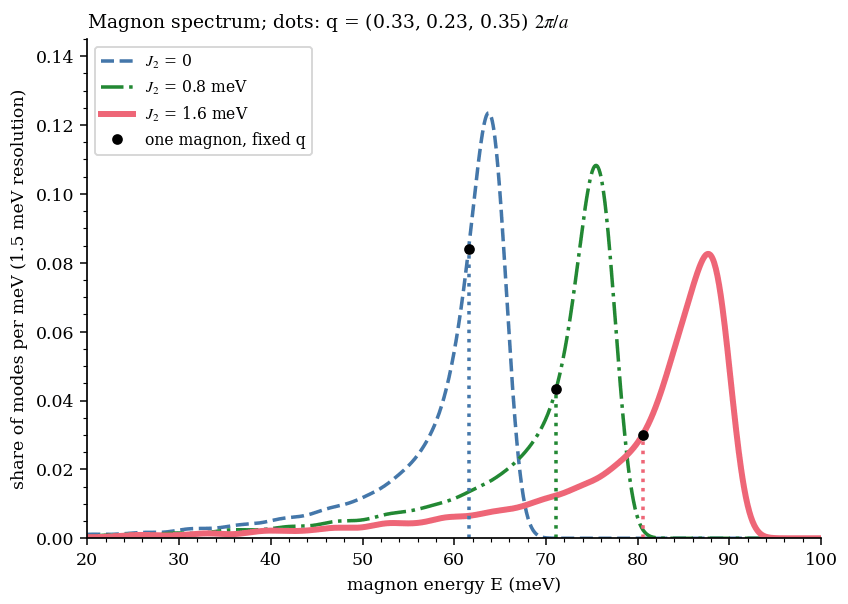

Simple-cubic Néel model, spin 1, linear spin waves. Nearest-neighbour exchange is fixed at $J_1=-10.8$ meV, and I turn up the ferromagnetic second-neighbour exchange $J_2$. The black dots are one magnon, same $\mathbf q$ throughout. Dot height tells how crowded its energy is, not how strong the magnon is.

It climbs at each step, yet it loses company. On the blue curve it sits high on the flank of the peak; on the salmon curve it is down where the tail begins.

Is the peak just getting lower? The summit drops from about 0.124 to 0.083. Scaling the blue dot by the same factor gives $0.084\times0.083/0.124\approx0.056$. The salmon dot is at little more than half of that. So the magnon must also be slipping down the profile, and the horizontal distance from dot to summit does grow from curve to curve.

Idea: $J_2$ lifts different wavevectors by different amounts. With $c_i=\cos q_ia$ ($a$ the lattice constant),

$$E=\sqrt{A^2-B^2},\quad A=64.9+J_2\,[12-4(c_xc_y+c_xc_z+c_yc_z)],\quad B=21.6\,(c_x+c_y+c_z)\ \text{(meV)}.$$

**My magnon.** The bracket is 11.4 and $|B|=20.4$ meV, whatever $J_2$ is. At $J_2=1.6$ meV, $A=64.9+18.2=83.1$ meV, so $E=\sqrt{83.1^2-20.4^2}=80.6$ meV. That is a rise of 19.0 meV, and it lands on the salmon dotted line.

**The crowd.** Take the surface $c_x+c_y+c_z=0$. There $B=0$, and at $J_2=0$ every mode on it has the same energy, 64.9 meV. That is a whole sheet of $\mathbf q$ piled up at the top of the band, which feeds the narrow blue peak. On this sheet the bracket becomes $12+2(c_x^2+c_y^2+c_z^2)$, which runs from 12 to 16. So the pile-up is lifted and pulled apart:

- $J_2=0.8$ meV: 74.5 to 77.7 meV
- $J_2=1.6$ meV: 84.1 to 90.5 meV

Checked against the axis: the green summit falls inside the first window, the salmon one inside the second. The salmon peak has also grown broad, although the resolution is 1.5 meV for all three curves.

So even the slowest mode of the sheet gains 19.2 meV, just ahead of my magnon, and most gain more. The summit itself moves by about 24 meV.

The reason is in the bonds: $J_2$ couples spins of the same sublattice, and its cost depends on how far second neighbours precess out of step. With $J_1$ alone, the sheet modes can't be told apart by energy; $J_2$ tells them apart.

Note to self: the shift of the peak is not the shift of a magnon. Reading $J_2$ from the summit with my magnon's rate, $19.0/1.6\approx11.9$ meV per meV, would give $24/11.9\approx2.0$ meV instead of 1.6.

Run time: the run behind this took 1.9 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
